\section{Completeness of coherent states on a von Neumann lattice}

\subsection{Conventions and statement}

Let $x$ and $p$ be the coordinate and momentum of one degree of freedom on the whole real line, with $[x,p]=i\hbar$. For a fixed length $\ell$ put $Q=x/\ell$, $P=\ell p/\hbar$, $a=(Q+iP)/\sqrt2$ and $N=a^\dagger a$. A bar denotes complex conjugation. In terms of the normalised eigenstates $|e_j\rangle$ of $N$, the coherent states are
\begin{equation}
|\alpha\rangle=D(\alpha)|e_0\rangle=e^{-|\alpha|^2/2}\sum_{j=0}^{\infty}\frac{\alpha^j}{\sqrt{j!}}\,|e_j\rangle ,
\qquad D(\alpha)=e^{\alpha a^\dagger-\bar\alpha a}.
\label{eq:cs}
\end{equation}
The state $|\alpha\rangle$ is centred at $Q_0+iP_0=\sqrt2\,\alpha$, so the area element is $d^2\alpha=d\,\mathrm{Re}\,\alpha\;d\,\mathrm{Im}\,\alpha=dx\,dp/2\hbar$. Take a complex $\omega\neq0$ and $\tau=\tau_1+i\tau_2$ with $\tau_2>0$. The lattice and its cell area are
\begin{equation}
\Lambda=\{\omega(m+n\tau):m,n\in\mathbb Z\},\qquad S=|\omega|^2\tau_2 .
\end{equation}
A cell covers $2\hbar S$ in the $x$--$p$ plane, and $S=\pi$ is one Planck cell $h$.

A set of states is \emph{complete} if no nonzero vector is orthogonal to all of them; equivalently, their finite linear combinations are dense. The lattice states form a \emph{frame} if there are constants $0<A\le B<\infty$ such that, for every $\psi$,
\begin{equation}
A\|\psi\|^2\le\sum_{\lambda\in\Lambda}|\langle\lambda|\psi\rangle|^2\le B\|\psi\|^2 .
\label{eq:frame}
\end{equation}
We prove three statements about the set $\{|\lambda\rangle:\lambda\in\Lambda\}$.
\begin{itemize}
\item[(i)] It is complete if and only if $S\le\pi$.
\item[(ii)] At $S=\pi$ it stays complete when any one state is removed, and becomes incomplete when any two are removed.
\item[(iii)] At $S=\pi$ it is not a frame.
\end{itemize}
For $\mu\in\Lambda$ the unitary operator $D(\mu)$ maps $|\lambda\rangle$ to $|\lambda+\mu\rangle$ up to a phase. A removed point can therefore be taken to be $0$, and a removed pair to be $\{0,\mu\}$ with $\mu\neq0$.

\subsection{Route A: growth of entire functions}

\paragraph{Bargmann functions.}
To a vector $\psi$ assign
\begin{equation}
f(z)=e^{|z|^2/2}\langle\psi|z\rangle=\sum_{j=0}^{\infty}\langle\psi|e_j\rangle\frac{z^j}{\sqrt{j!}} .
\label{eq:barg}
\end{equation}
By the Cauchy--Schwarz inequality the series converges for all $z$, so $f$ is entire. The same inequality, and the orthogonality of the monomials with $\int|z|^{2j}e^{-|z|^2}d^2z=\pi j!$, give
\begin{equation}
|f(z)|\le\|\psi\|\,e^{|z|^2/2},\qquad
\|\psi\|^2=\frac1\pi\int|f(z)|^2e^{-|z|^2}d^2z .
\label{eq:norm}
\end{equation}
Conversely, an entire function for which this integral is finite defines a vector through its Taylor coefficients. A set of coherent states is thus incomplete if and only if some nonzero entire function of finite norm vanishes at all its points.

\paragraph{A function that vanishes on the lattice.}
With $q=e^{i\pi\tau}$, so that $|q|<1$, define the theta product
\begin{equation}
T(u)=\sin\pi u\prod_{j=1}^{\infty}\bigl(1-q^{2j}e^{2\pi iu}\bigr)\bigl(1-q^{2j}e^{-2\pi iu}\bigr).
\label{eq:prod}
\end{equation}
It converges uniformly on compact sets. Its zeros are those of its factors: they are simple and lie at $u=m+n\tau$. The shift $u\to u+1$ reverses the sign of $T$. The shift $u\to u+\tau$ removes one factor from the first family and adds one to the second, so that
\begin{equation}
\frac{T(u+\tau)}{T(u)}=\frac{\sin\pi(u+\tau)}{\sin\pi u}\,\frac{1-e^{-2\pi iu}}{1-q^2e^{2\pi iu}}=-e^{-i\pi\tau-2\pi iu}.
\label{eq:shift}
\end{equation}
Put $u=z/\omega$ and
\begin{equation}
G(z)=e^{\pi u^2/2\tau_2}\,T(u),\qquad W(z)=|G(z)|\,e^{-\pi|z|^2/2S}.
\end{equation}
The function $G$ is entire, with simple zeros on $\Lambda$ and no others. Since $|z|^2/S=|u|^2/\tau_2$ and $\mathrm{Re}\,u^2-|u|^2=-2(\mathrm{Im}\,u)^2$,
\begin{equation}
W(z)=|T(u)|\,e^{-\pi(\mathrm{Im}\,u)^2/\tau_2}.
\end{equation}
Under $u\to u+\tau$ the first factor is multiplied by $e^{\pi\tau_2+2\pi\,\mathrm{Im}\,u}$, by \eqref{eq:shift}, and the second by the reciprocal. Hence $W$ is periodic on $\Lambda$.

Let $d(z)$ be the distance from $z$ to the nearest lattice point. The ratio $W/d$ is periodic, continuous and positive off the lattice, and tends to $|G'(0)|>0$ at the lattice points. There are therefore positive constants $c_1,c_2$ with
\begin{equation}
c_1d(z)\le W(z)\le c_2d(z).
\label{eq:W}
\end{equation}

\paragraph{Cell area $S>\pi$.}
Here $|G|^2e^{-|z|^2}=W^2e^{-(1-\pi/S)|z|^2}$ is integrable, because $W$ is bounded. Thus $G$ represents a nonzero vector orthogonal to every lattice state, and the set is incomplete.

\paragraph{Cell area $S\le\pi$.}
Let $f$ have finite norm and vanish on $\Lambda\setminus\{0\}$. Then $H(z)=zf(z)/G(z)$ is entire. Surround the lattice points by disjoint discs of radius $\rho_0$. Outside these discs and on their rims, \eqref{eq:norm} and \eqref{eq:W} give
\begin{equation}
|H(z)|\le\frac{\|\psi\|\,|z|}{c_1\rho_0}\,e^{-(\pi/S-1)|z|^2/2}\le\frac{\|\psi\|\,|z|}{c_1\rho_0}.
\end{equation}
By the maximum-modulus principle the last bound holds inside the discs with $|z|$ replaced by $|z|+2\rho_0$. By Liouville's theorem an entire function of at most linear growth is a polynomial $H=b_0+b_1z$. Then $f=(b_1+b_0/z)G$, and
\begin{equation}
\|\psi\|^2\ge\frac1\pi\int\Bigl|b_1+\frac{b_0}{z}\Bigr|^2W(z)^2\,d^2z .
\end{equation}
Every cell carries the same positive integral of $W^2$. The integral over $|z|<R$ therefore grows as $R^2$ if $b_1\ne0$, and as $\ln R$ if $b_1=0$ and $b_0\neq0$. A finite norm forces $b_0=b_1=0$, that is, $f=0$. The set is complete without the state at the origin, and hence also with it. This proves (i) and the first half of (ii).

\paragraph{Two states removed.}
At $S=\pi$ the function $f(z)=G(z)/[z(z-\mu)]$ is entire and nonzero, and it vanishes on $\Lambda\setminus\{0,\mu\}$. Its norm is finite, since $|f|^2e^{-|z|^2}=W^2/|z(z-\mu)|^2$ is $O(|z|^{-4})$ at infinity. This proves the second half of (ii).

\paragraph{No lower frame bound.}
At $S=\pi$ take $f_r(z)=G(rz)$ with $0<r<1$, and put $\delta=1-r^2$. Then $|f_r|^2e^{-|z|^2}=W(rz)^2e^{-\delta|z|^2}$. As $r\to1$ the Gaussian spreads over many cells, and the vector $\psi_r$ belonging to $f_r$ satisfies
\begin{equation}
\delta\,\|\psi_r\|^2=\frac\delta\pi\int W(rz)^2e^{-\delta|z|^2}d^2z\longrightarrow w ,
\end{equation}
where $w>0$ is the cell average of $W^2$. At a lattice point $d(r\lambda)\le(1-r)|\lambda|$, so \eqref{eq:W} gives
\begin{equation}
\sum_\lambda|\langle\lambda|\psi_r\rangle|^2\le c_2^2(1-r)^2\sum_\lambda|\lambda|^2e^{-\delta|\lambda|^2}\longrightarrow\frac{c_2^2}{4}.
\end{equation}
The limit follows because $(1-r)/\delta\to1/2$ and because $\delta^2\sum_\lambda|\lambda|^2e^{-\delta|\lambda|^2}$ is a Riemann sum for $\pi^{-1}\int|z|^2e^{-|z|^2}d^2z=1$. The sum of squared overlaps stays bounded while the norm diverges. No $A>0$ can satisfy \eqref{eq:frame}, which proves (iii).

\subsection{Route B: Zak transform and rescaling}

\paragraph{Normal form at $S=\pi$.}
The unitary operator $e^{i\vartheta N}$ maps $|\alpha\rangle$ to $|e^{i\vartheta}\alpha\rangle$, so we may rotate the lattice until $\omega=-i|\omega|$. The state with indices $(m,n)$ is then centred at
\begin{equation}
Q_0=\sqrt2\,|\omega|\tau_2n,\qquad P_0=-\sqrt2\,|\omega|(m+n\tau_1),
\end{equation}
and its wave function is proportional to $\exp[-(Q-Q_0)^2/2+iP_0Q]$. Substitute $Q=\sqrt2\,|\omega|\tau_2\,y$ and use $|\omega|^2\tau_2=\pi$. The exponent becomes $-\pi\tau_2(y-n)^2-2\pi i(m+n\tau_1)y$. Multiplication of all wave functions by $e^{i\pi\tau_1y^2}$ is unitary. Up to constant phases it turns the lattice states into the functions
\begin{equation}
g_{mn}(y)=e^{-2\pi imy}g(y-n),\qquad g(y)=(2\tau_2)^{1/4}e^{i\pi\tau y^2},
\end{equation}
which are normalised with respect to $dy$.

\paragraph{The transform.}
The Zak transform of a square-integrable function $\phi$ is
\begin{equation}
(Z\phi)(y,k)=\sum_{j\in\mathbb Z}\phi(y+j)\,e^{2\pi ijk},\qquad 0\le y,k\le1 .
\end{equation}
At fixed $y$ this is a Fourier series in $k$. Parseval's theorem, followed by integration over $y$, gives $\iint|Z\phi|^2dy\,dk=\|\phi\|^2$. Conversely, the Fourier coefficients in $k$ of any square-integrable function on the unit square define $\phi$ on the successive unit intervals. Hence $Z$ is unitary. A shift of the summation index gives
\begin{equation}
Zg_{mn}=e^{2\pi i(nk-my)}K,\qquad K=Zg ,
\label{eq:cov}
\end{equation}
and insertion of the Gaussian gives
\begin{equation}
K(y,k)=(2\tau_2)^{1/4}e^{i\pi\tau y^2}\,\theta(k+\tau y),\qquad
\theta(u)=\sum_{j\in\mathbb Z}e^{i\pi\tau j^2+2\pi iju}.
\label{eq:theta}
\end{equation}
The function $K$ is smooth and bounded on the square. By \eqref{eq:cov} the overlaps with the lattice states are the Fourier coefficients of $\bar K\,Z\phi$:
\begin{equation}
\langle g_{mn}|\phi\rangle=\iint e^{-2\pi i(nk-my)}\,\bar K\,Z\phi\;dy\,dk .
\label{eq:four}
\end{equation}
Parseval's theorem in two variables then gives
\begin{equation}
\sum_{m,n}|\langle g_{mn}|\phi\rangle|^2=\iint|K|^2\,|Z\phi|^2\,dy\,dk .
\label{eq:pars}
\end{equation}

\paragraph{The zero of the theta function.}
The series \eqref{eq:theta} obeys $\theta(u+1)=\theta(u)$ and $\theta(u+\tau)=e^{-i\pi\tau-2\pi iu}\theta(u)$. Integrate $\theta'/\theta$ counterclockwise around a parallelogram with sides $1$ and $\tau$ whose boundary avoids the zeros. The two sides parallel to $\tau$ cancel. On the upper side $\theta'/\theta$ equals its value on the lower side minus $2\pi i$, so the integral is $2\pi i$. By the argument principle each cell contains one zero, and it is simple.

At $u=(1+\tau)/2$ the terms of the series are $(-1)^je^{i\pi\tau j(j+1)}$, and those with indices $j$ and $-1-j$ cancel. This locates the zero. The real-linear map $(y,k)\mapsto k+\tau y$ is invertible, so $K$ has a single zero in the square, at its centre, and vanishes linearly in every direction. With $\rho$ the distance from $(\tfrac12,\tfrac12)$, there are positive constants $c_3,c_4$ such that
\begin{equation}
c_3\rho\le|K|\le c_4\rho
\label{eq:K}
\end{equation}
throughout the square.

\paragraph{Consequences at $S=\pi$.}
Let $\phi$ be orthogonal to every $g_{mn}$ with $(m,n)\ne(0,0)$. By \eqref{eq:four}, $\bar K\,Z\phi$ equals a constant $b_0$ almost everywhere. Then
\begin{equation}
\|\phi\|^2=|b_0|^2\iint\frac{dy\,dk}{|K|^2}\ge\frac{|b_0|^2}{c_4^2}\iint\frac{dy\,dk}{\rho^2}.
\end{equation}
The last integral diverges logarithmically, so $b_0=0$ and $\phi=0$. The set is complete with one state removed, and hence also in full.

If the states $(0,0)$ and $(m,n)$ are both removed, define $\chi$ by
\begin{equation}
Z\chi=\frac{e^{2\pi i(nk-my)}-(-1)^{m+n}}{\bar K}.
\label{eq:chi}
\end{equation}
The numerator is smooth and vanishes at the centre, so $Z\chi$ is bounded by \eqref{eq:K}. Thus $\chi$ is a nonzero vector of finite norm. By \eqref{eq:four} it is orthogonal to all the remaining states. This proves (ii).

Next let $Z\phi$ be constant on the disc $\rho<\epsilon<\tfrac12$ and zero elsewhere, with $\|\phi\|=1$. By \eqref{eq:pars} and \eqref{eq:K} the sum of squared overlaps is at most $c_4^2\epsilon^2$. Since $\epsilon$ can be arbitrarily small, no $A>0$ satisfies \eqref{eq:frame}. This proves (iii).

\paragraph{Other cell areas.}
For $0<r<1$ the operator $r^N$ is bounded and self-adjoint, and it annihilates no nonzero vector. From \eqref{eq:cs},
\begin{equation}
r^N|\alpha\rangle=e^{-(1-r^2)|\alpha|^2/2}\,|r\alpha\rangle .
\label{eq:scale}
\end{equation}

For $S<\pi$ choose $r=\sqrt{S/\pi}$, so that $\Lambda=r\Lambda_c$ with a lattice $\Lambda_c$ of cell area $\pi$. If $\psi$ is orthogonal to all states of $\Lambda$, then $r^N\psi$ is orthogonal to all states of $\Lambda_c$ by \eqref{eq:scale}. These are complete, so $r^N\psi=0$ and $\psi=0$.

For $S>\pi$ choose $r=\sqrt{\pi/S}$, so that $r\Lambda$ has cell area $\pi$, and fix a nonzero $\mu\in\Lambda$. The construction \eqref{eq:chi} supplies a vector $\chi\neq0$ orthogonal to the states of $r\Lambda$ other than those at $0$ and $r\mu$. Put
\begin{equation}
\psi=a^\dagger(a^\dagger-\bar\mu)\,r^N\chi .
\end{equation}
Its norm is finite because $(j+2)r^j$ is bounded in $j$. It is nonzero: if the first nonvanishing component of $\chi$ is $\chi_j$, along $|e_j\rangle$, then $\psi$ has the component $-\bar\mu\sqrt{j+1}\,r^j\chi_j$ along $|e_{j+1}\rangle$. From $\langle\lambda|a^\dagger=\bar\lambda\langle\lambda|$ and \eqref{eq:scale},
\begin{equation}
\langle\lambda|\psi\rangle=\bar\lambda(\bar\lambda-\bar\mu)\,e^{-(1-r^2)|\lambda|^2/2}\,\langle r\lambda|\chi\rangle=0
\end{equation}
for every $\lambda\in\Lambda$. The set is incomplete, which finishes the proof of (i).

\subsection{What each route assumes}

Both routes assume one degree of freedom on the whole line, Gaussians of one common width, an infinite lattice, and convergence in the Hilbert-space norm. No Hamiltonian enters. The length $\ell$ and the lattice shape $\tau$ are arbitrary, so the threshold depends on the cell area alone.

Route A uses the Gaussian form at the outset: it makes the function \eqref{eq:barg} entire and fixes its growth. The periodicity of the lattice enters through the product \eqref{eq:prod} and the bounds \eqref{eq:W}. The tools are the maximum-modulus principle and Liouville's theorem. All cell areas are treated together, and the threshold is the equality of two growth coefficients: $\pi/2S$ for the function $G$, and $1/2$ in the bound \eqref{eq:norm} on a state.

Route B starts from $S=\pi$, where the lattice displacements become multiplication by the full Fourier basis of the unit square. Its tools are Parseval's theorem and the argument principle, the latter applied to the single function $\theta$; the unknown vector need be no more than square-integrable. At this cell area the Gaussian enters through \eqref{eq:K} alone. Completeness, (ii) and (iii) therefore hold for the functions $e^{-2\pi imy}g(y-n)$ built from any $g$ whose Zak transform obeys \eqref{eq:K}. The passage to $S\ne\pi$ uses the Gaussian form a second time, through \eqref{eq:scale}.

Route A reads its zeros from a product, whereas route B counts and locates the zero of a series.

\subsection{Consequence for a Morse model of H$_2$}

Model the H$_2$ vibration by the potential $V_0(1-e^{-\beta x})^2$ on the whole line. The reduced mass $M$ is half the atomic mass of 1.008~amu, and the assumed parameters are $V_0=4.7$~eV and $\beta=2$~\AA$^{-1}$. The numbers below belong to this model. With $\nu=\sqrt{2MV_0}/\hbar\beta=16.8$, the Morse condition $0\le v<\nu-\tfrac12$ on the vibrational quantum number $v$ gives 17 bound levels.

Choose the harmonic length of the well, $\ell=1/(\beta\sqrt\nu)=0.122$~\AA, and the square lattice $\omega=-i\sqrt\pi$, $\tau=i$. Its spacings are $\Delta x=\sqrt{2\pi}\,\ell=0.305$~\AA{} and $\Delta p=h/\Delta x$, with $\Delta p/\hbar=20.6$~\AA$^{-1}$. By (ii), every bound state is a norm limit of finite combinations of these Gaussians, even when one of them is left out.

The zero behind (iii) governs the coefficients. By \eqref{eq:cov}, a series $\sum c_{mn}g_{mn}$ with square-summable coefficients has the Zak transform $CK$, where $C=\sum c_{mn}e^{2\pi i(nk-my)}$. A state $\phi$ has such an expansion if and only if $Z\phi/K$ is square-integrable. In the variable $y=x/\Delta x$ the normalised Morse ground state is
\begin{equation}
\phi_0(y)=\Bigl[\frac{b}{\Gamma(2\nu-1)}\Bigr]^{1/2}\xi^{\nu-1/2}e^{-\xi/2},\qquad \xi=2\nu e^{-by},\qquad b=\beta\,\Delta x .
\end{equation}
It and its derivatives decay at least exponentially, so $Z\phi_0$ is smooth. At the centre of the square it takes the value
\begin{equation}
Z_0=\sum_{j\in\mathbb Z}(-1)^j\phi_0\bigl(j+\tfrac12\bigr)=0.240,
\end{equation}
which is not zero. Near the centre $|K|=\kappa\rho\,[1+O(\rho)]$, and differentiation of \eqref{eq:theta} gives
\begin{equation}
\kappa=2^{5/4}\pi\sum_{j=0}^{\infty}(-1)^j(2j+1)\,e^{-\pi(j+1/2)^2}=3.39.
\end{equation}
Hence $|Z\phi_0/K|^2$ behaves as $Z_0^2/\kappa^2\rho^2$, and $\phi_0$ has no square-summable expansion on this lattice. Take instead $C=Z\phi_0/K$ outside the disc $\rho<\epsilon$ and $C=0$ inside it. As $\epsilon\to0$,
\begin{equation}
\Bigl\|\phi_0-\sum c_{mn}g_{mn}\Bigr\|^2=\pi Z_0^2\epsilon^2+O(\epsilon^3),\qquad
\sum|c_{mn}|^2=\frac{2\pi Z_0^2}{\kappa^2}\ln\frac1\epsilon+O(1),
\end{equation}
with $2\pi Z_0^2/\kappa^2=0.0317$. The error tends to zero, while the sum of squared coefficients diverges logarithmically.

How does the Morse ground state differ from the Gaussian, which is itself a lattice state? The figure shows $K$ and $Z\phi_0$ for $\tau=i$ and $\nu=16.8$ along the line $k=\tfrac12$, where both are real. The curves are similar, but $K$ crosses zero at the centre with slope $-\kappa$, whereas $Z\phi_0$ still equals $Z_0=0.240$ there and crosses at a larger $y$, so nothing cancels the zero in the denominator of $Z\phi_0/K$.

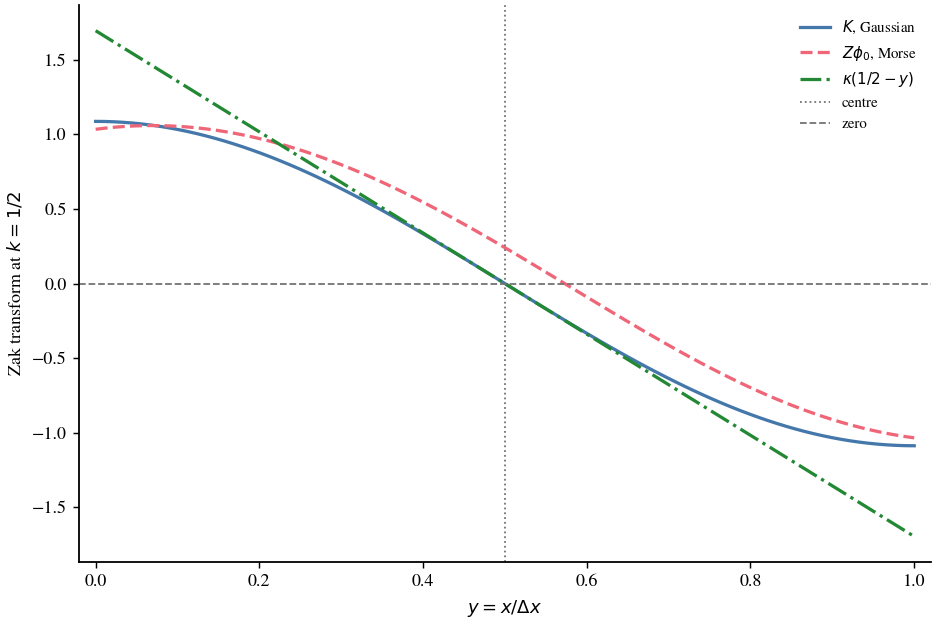

